\section{Allowed sign of the static permittivity at finite wavevector}

\subsection{Statement and conventions}

A static permittivity $\varepsilon(k,0)$ at wavevector $k\neq0$ can be negative in a stable equilibrium state, whereas values from 0 up to, but not including, 1 are excluded. This page derives the rule for classical charges and then solves it for one and two mobile charges in a one-dimensional one-component plasma.

We use SI units, the time factor $e^{-i\omega t}$ and a relative permittivity $\varepsilon$. The medium is in classical equilibrium at temperature $T$, is translation invariant on average, and responds linearly. An external charge density $\rho_0\cos kx$, rigidly held, is placed in a volume $V$. Its own potential is $\phi_0\cos kx$ with $\phi_0=\rho_0/(\varepsilon_0k^2)$. If the medium answers with an induced density $\rho_{\rm ind}\cos kx$, the longitudinal permittivity is defined by
\begin{equation}
\frac{1}{\varepsilon(k,0)}=1+\frac{\rho_{\rm ind}}{\rho_0}.
\end{equation}
The controlled quantity is the external charge, so the response function is $1/\varepsilon-1$.

For mobile charges $q$ at positions $x_j$ write $n_k=\sum_j e^{-ikx_j}$. The static charge structure factor per volume is
\begin{equation}
S_{qq}(k)=\frac{q^2}{V}\langle|n_k|^2\rangle .
\end{equation}
The result to be shown is
\begin{equation}
X(k)\equiv 1-\frac{1}{\varepsilon(k,0)}=\frac{S_{qq}(k)}{\varepsilon_0k_BT\,k^2}\ge 0 .
\end{equation}
Solving for the permittivity gives $\varepsilon=1/(1-X)$, and three cases follow:
\begin{itemize}
\item $0\le X<1$ gives $\varepsilon\ge1$;
\item $X=1$ gives $1/\varepsilon=0$, a pole of $\varepsilon$;
\item $X>1$ gives $\varepsilon<0$.
\end{itemize}

\subsection{Derivation from the free energy}

The external charge adds the energy $H'=q\phi_0\sum_j\cos kx_j$. Translation invariance gives $\langle H'\rangle=0$ and $\langle(\sum_j\cos kx_j)^2\rangle=\langle|n_k|^2\rangle/2$. To second order in $\phi_0$ the free energy of the medium therefore changes by
\begin{equation}
\Delta F=-\frac{\langle H'^2\rangle}{2k_BT}
=-\frac{q^2\phi_0^2}{4k_BT}\langle|n_k|^2\rangle .
\end{equation}
The external charge wave has the vacuum energy $W_0=V\rho_0^2/(4\varepsilon_0k^2)$. Dividing by it gives $\Delta F=-XW_0$ with the $X$ defined above. The reversible work needed to build up the external charge in the medium is thus
\begin{equation}
W=W_0+\Delta F=W_0(1-X).
\end{equation}

The same fluctuation fixes the induced charge. First-order perturbation theory gives $\langle\sum_j\cos kx_j\rangle=-q\phi_0\langle|n_k|^2\rangle/(2k_BT)$. The amplitude of the induced density is $2q/V$ times this average, so $\rho_{\rm ind}=-X\rho_0$. Hence $1-X=1/\varepsilon$ and $W=W_0/\varepsilon(k,0)$.

A medium in equilibrium thus cannot raise the second-order work above its vacuum value. A negative $\varepsilon$ means that the free energy gained by the medium exceeds the vacuum energy of the external charge.

\subsection{Derivation from causality}

Induced charge follows external charge in time, so $1/\varepsilon(k,\omega)-1$ is analytic in the upper half of the $\omega$ plane. Take it to vanish at high frequency, and take the charge correlations to decay in time. The Kramers--Kronig relation at zero frequency then reads
\begin{equation}
\frac{1}{\varepsilon(k,0)}=1+\frac{2}{\pi}\int_0^\infty\frac{d\omega}{\omega}\,
{\rm Im}\,\frac{1}{\varepsilon(k,\omega)} .
\end{equation}
Let $S_{qq}(k,\omega)$ be the spectrum of the charge fluctuations, normalised by $\int_{-\infty}^{\infty}S_{qq}(k,\omega)\,d\omega/2\pi=S_{qq}(k)$. It is even in $\omega$ and nonnegative. The classical fluctuation-dissipation theorem is
\begin{equation}
{\rm Im}\,\frac{1}{\varepsilon(k,\omega)}=-\frac{\omega}{2\varepsilon_0k_BT\,k^2}\,S_{qq}(k,\omega).
\end{equation}
Inserting it gives $1/\varepsilon(k,0)=1-X(k)$ again, and the sign of the spectrum gives $1/\varepsilon(k,0)\le1$.

The permittivity itself need not be a causal response function. On the positive imaginary axis, $\omega=i\eta$, the dispersion relation becomes
\begin{equation}
\frac{1}{\varepsilon(k,i\eta)}=1+\frac{2}{\pi}\int_0^\infty d\omega\,
\frac{\omega}{\omega^2+\eta^2}\,{\rm Im}\,\frac{1}{\varepsilon(k,\omega)} .
\end{equation}
This is real, equals $1-X$ at $\eta=0$, and tends to 1 as $\eta\to\infty$. If $X>1$, it passes through zero at some $\eta>0$. There $\varepsilon$ has a pole in the upper half-plane, although $1/\varepsilon$ has none. A Kramers--Kronig relation for $\varepsilon-1$ without this pole would wrongly exclude the negative branch.

\subsection{The model plasma}

Take identical charged sheets normal to $x$, each with charge $q$, mass $M$ and area $A$, in a rigid uniform background that makes the system neutral. The sheets move along $x$ and may pass through one another. Their mean spacing is $d$. A cell with $N$ sheets has length $L=Nd$ and repeats periodically. Its allowed wavevectors are $k_m=2\pi m/L$ with $m=1,2,\dots$

The coupling of this one-dimensional plasma is defined here as
\begin{equation}
\Gamma=\frac{q^2d}{\varepsilon_0Ak_BT}.
\end{equation}
With $V=NAd$ and $S(k)=\langle|n_k|^2\rangle/N$ the general formula becomes
\begin{equation}
X(k)=\frac{\Gamma}{(kd)^2}\,S(k).
\end{equation}
We study couplings from 10 to 100 in this convention.

\subsection{One sheet}

\paragraph{Static answer.} For $N=1$ the energy does not depend on the position of the sheet, because its images move with it and the background is uniform. Thus $|n_k|^2=1$ and $S=1$. At the lowest allowed wavevector, $k=2\pi/d$,
\begin{equation}
X=\frac{\Gamma}{4\pi^2},\qquad
\varepsilon=\frac{1}{1-\Gamma/4\pi^2}.
\end{equation}
The sign changes at $\Gamma=4\pi^2$, which is 39.5. At $\Gamma=10$ the permittivity is 1.34, and at $\Gamma=100$ it is −0.652. One mobile charge thus reaches both allowed branches.

\paragraph{Work.} The free energy in the external potential also has a closed form. With $b=q\phi_0/k_BT$, averaging $e^{-b\cos kx}$ over the cell gives the modified Bessel function $I_0(b)$, so
\begin{equation}
W=W_0-k_BT\ln I_0(b),\qquad W_0=\frac{k_BT\,b^2}{4X}.
\end{equation}
Since $\ln I_0(b)=b^2/4+O(b^4)$, the ratio $W/W_0$ tends to $1-X$ as $b\to0$, as the general derivation requires.

\paragraph{Dynamics.} Let $v^2=k_BT/M$ and apply the external potential as a brief pulse of duration $t_0$. The pulse changes the velocity by $(q\phi_0kt_0/M)\sin kx_0$. Free flight for a time $t$ and averages over the uniform initial position $x_0$ and the Maxwell velocities then give
\begin{equation}
\langle\cos kx(t)\rangle=-\frac{q\phi_0k^2t_0t}{2M}\,e^{-k^2v^2t^2/2}.
\end{equation}
Multiplying by $2q/V$, dividing by $\rho_0$ and adding up pulses with their phases yields, with $\tau=kvt$ and $u=\omega/kv$,
\begin{equation}
\frac{1}{\varepsilon(k,\omega)}=1-X\int_0^\infty\tau\,e^{-\tau^2/2+iu\tau}\,d\tau .
\end{equation}
At $u=0$ the integral is 1, which recovers the static answer. The imaginary part is
\begin{equation}
{\rm Im}\,\frac{1}{\varepsilon(k,\omega)}=-X\sqrt{\frac{\pi}{2}}\;u\,e^{-u^2/2},
\end{equation}
which is negative for $\omega>0$. On the imaginary axis, $u=is$, the integral gives
\begin{equation}
\frac{1}{\varepsilon}=1-X\left[1-\sqrt{\frac{\pi}{2}}\;s\,e^{s^2/2}\,{\rm erfc}\frac{s}{\sqrt2}\right].
\end{equation}
At $\Gamma=100$ this vanishes at $s=0.852$. That is the pole of $\varepsilon$ in the upper half-plane predicted above; the sheet itself merely moves freely and has no growing motion.

\subsection{Two sheets}

\paragraph{Interaction.} For $N=2$ the sheets interact, and $L=2d$. Let $\theta=2\pi(x_1-x_2)/L$ lie between 0 and $2\pi$, and write $\theta=\pi+\delta$. Summing the Coulomb energy over all nonzero wavevectors of the cell gives
\begin{equation}
\frac{U}{k_BT}=g\sum_{m=1}^{\infty}\frac{\cos m\theta}{m^2}
=g\left(\frac{\delta^2}{4}-\frac{\pi^2}{12}\right),\qquad g=\frac{\Gamma}{\pi^2}.
\end{equation}
Self-energies are constant and drop out. The relative coordinate thus has a Gaussian weight, cut off at $\delta=\pm\pi$.

\paragraph{Closed form.} Define
\begin{equation}
C_m=\frac{\int_{-\pi}^{\pi}e^{-g\delta^2/4}\cos m\delta\,d\delta}
{\int_{-\pi}^{\pi}e^{-g\delta^2/4}\,d\delta}.
\end{equation}
Completing the square gives
\begin{equation}
C_m=e^{-m^2/g}\,
\frac{{\rm Re}\,{\rm erf}\!\left(\pi\sqrt g/2+im/\sqrt g\right)}{{\rm erf}\!\left(\pi\sqrt g/2\right)} .
\end{equation}
Since $|n_k|^2=2+2\cos m\theta$ and $\cos m\theta=(-1)^m\cos m\delta$, the structure factor is $S(k_m)=1+(-1)^mC_m$. With $(k_md)^2=\pi^2m^2$ we obtain
\begin{equation}
X_m=\frac{g}{m^2}\left[1+(-1)^mC_m\right],\qquad
\varepsilon(k_m,0)=\frac{1}{1-X_m}.
\end{equation}

\paragraph{Numbers.} The first mode has $k_1=\pi/d$ and the second has $k_2=2\pi/d$.

\begin{center}
\begin{tabular}{r|rr|rr}
$\Gamma$ & $X_1$ & $\varepsilon(k_1,0)$ & $X_2$ & $\varepsilon(k_2,0)$\\
\hline
10 & 0.604 & 2.53 & 0.255 & 1.34\\
30 & 0.852 & 6.74 & 0.964 & 27.5\\
40 & 0.886 & 8.78 & 1.39 & −2.56\\
100 & 0.952 & 20.9 & 4.24 & −0.309
\end{tabular}
\end{center}

At the largest coupling the same state has a positive permittivity at $k_1$ and a negative one at $k_2$. The sign belongs to a wavevector, not to the medium as a whole.

\subsection{Why the two modes differ}

Integration by parts with the cut-off Gaussian weight gives
\begin{equation}
\langle\delta^2\rangle=\frac{2}{g}\left[1-\frac{2\pi e^{-g\pi^2/4}}
{\int_{-\pi}^{\pi}e^{-g\delta^2/4}\,d\delta}\right]<\frac{2}{g}.
\end{equation}

\paragraph{First mode.} From $1-\cos\delta\le\delta^2/2$ we get
\begin{equation}
X_1=g\,(1-C_1)\le\frac{g\langle\delta^2\rangle}{2}<1 .
\end{equation}
Hence $\varepsilon(k_1,0)>1$ at every finite positive coupling. Repulsion holds the sheets half a cell apart, where their contributions to $n_{k_1}$ cancel. This reduces the fluctuation enough to offset the growing factor $g$.

\paragraph{Second mode.} Here the two contributions add when the sheets are half a cell apart. From $\cos2\delta\le1$ and $\cos2\delta\ge1-2\delta^2$ we get
\begin{equation}
\frac g2-1<X_2<\frac g2 .
\end{equation}
Therefore $\varepsilon(k_2,0)>1$ for $\Gamma\le2\pi^2$, and $\varepsilon(k_2,0)<0$ for $\Gamma\ge4\pi^2$. By continuity $X_2$ passes through 1 between these couplings, and the table places a passage between 30 and 40.

To locate it, replace the ratio of error functions by 1, so that $C_2$ becomes $e^{-4/g}$. The condition $X_2=1$ then reads
\begin{equation}
\frac g4\left(1+e^{-4/g}\right)=1 ,
\end{equation}
with the solution $\Gamma=\pi^2g=30.9$. The full integral at this coupling gives $X_2=0.99996$.

\paragraph{Effect of the second sheet.} One sheet and two sheets can be compared at the same wavevector, $2\pi/d$. The factor $\Gamma/4\pi^2$ is common to both; the second sheet multiplies it by $1+C_2$. At $\Gamma=100$ this factor is 1.67, which raises $X$ from 2.53 to 4.24. Correlation between the sheets thus strengthens the response at this wavevector.

The coupling $\Gamma$ runs from 10 to 100 in the plot of $X$, with the wavevector held at $\pi/d$ or $2\pi/d$ for each curve. At $2\pi/d$ the curve for two sheets crosses $X=1$, where $\varepsilon$ changes sign, at a lower coupling than the line for one sheet. At $\pi/d$ the curve levels off below $X=1$, so $\varepsilon$ stays positive.

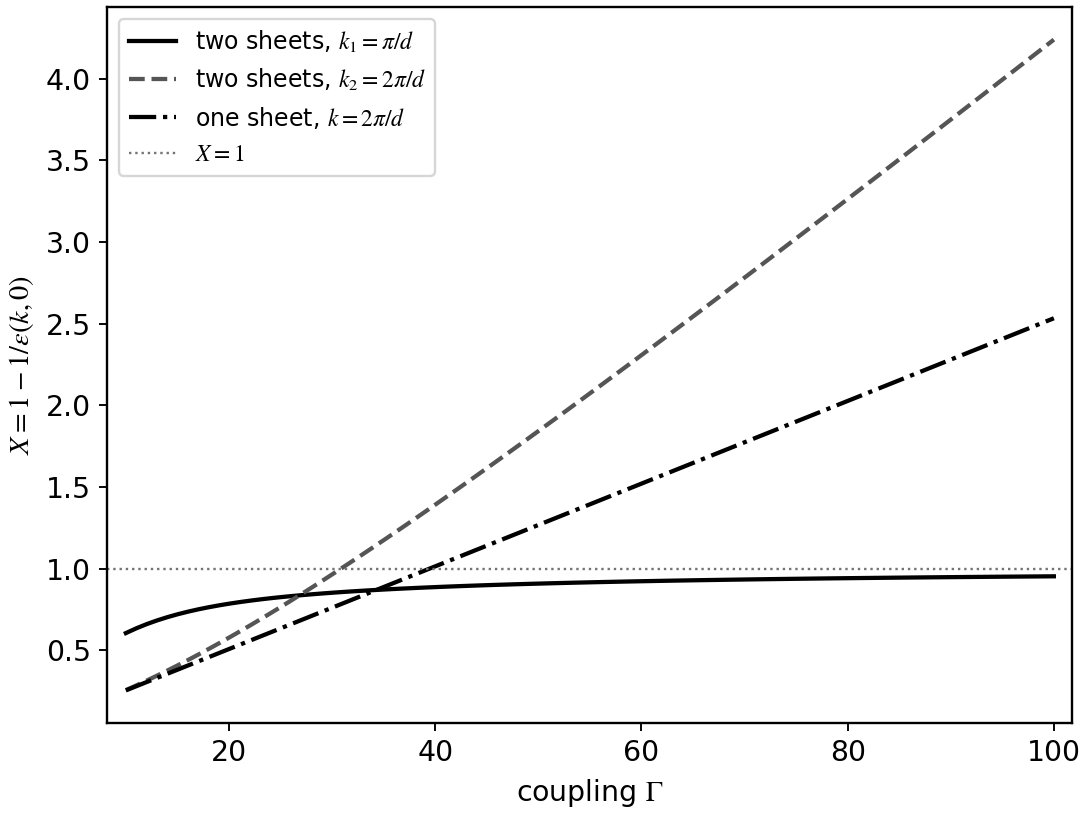

\subsection{Comparison with the general statement}

\begin{itemize}
\item \textbf{Bound.} Both cells have $S\ge0$, hence $X\ge0$ and $1/\varepsilon\le1$. No coupling gives a permittivity between 0 and 1.
\item \textbf{Criterion.} The negative branch begins where $S(k)$ exceeds $(kd)^2/\Gamma$. This is the condition $S_{qq}(k)>\varepsilon_0k_BTk^2$ written for the sheets.
\item \textbf{Causality.} For two sheets the centre of mass moves freely with velocity variance $k_BT/2M$, independently of the relative motion. The correlation $\langle n_k(t)n_k^*(0)\rangle$ therefore contains the factor $e^{-k^2k_BTt^2/4M}$ times a bounded function. It decays, so the zero-frequency response agrees with the isothermal one used in the table.
\item \textbf{Stability.} The weights $e^{-U/k_BT}$ are normalisable on both sides of the sign change. A negative $\varepsilon(k,0)$ in these cells is a property of an equilibrium state with a rigidly held external charge.
\end{itemize}

To classify another classical plasma under the same premises, compute $S_{qq}(k)$ without the external charge and compare it with $\varepsilon_0k_BTk^2$. A smaller value gives $\varepsilon\ge1$, and a larger one gives $\varepsilon<0$.